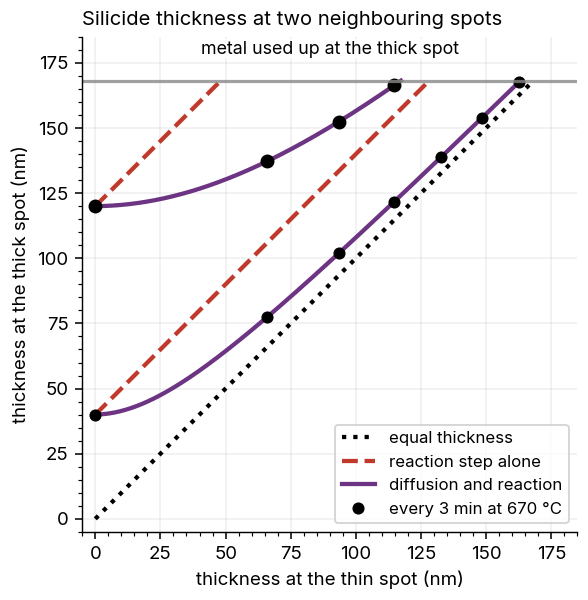

Model run for a silicide close to TiSi₂, 670 °C. Two spots, one starting bare, the other with a head start. Nothing passes between them, yet both purple curves bend towards the dotted line. So what eats the head start?

Not the reaction step: alone, it adds equal thickness everywhere, and the red lines stay parallel to the dotted one.

Idea: atoms must diffuse through the silicide already there. Twice the layer, half the growth rate. Then equal times add equal amounts to the thickness *squared*, and what survives is the difference of squares:

$$x_\text{thick}^2 - x_\text{thin}^2 = x_\text{start}^2$$

with $x$ the thickness at each spot and $x_\text{start}$ the head start.

Test on the lower purple curve, start 40 nm. Above 30 nm it stands at about 50 nm: $50^2 - 30^2 = 1600 = 40^2$. Good.

Upper curve, start 120 nm: go up from 50 nm, square the height, subtract 2500. I get 14 400 to reading accuracy, which is $120^2$. It's Pythagoras, with the thick spot as hypotenuse!

So the head start fades because it becomes the short side of an ever longer triangle. Factorising gives the gap: $x_\text{start}^2/(x_\text{thick}+x_\text{thin})$. It shrinks as both layers grow, but diffusion alone never makes it zero.

Timing: the calculation behind this took 0.43 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
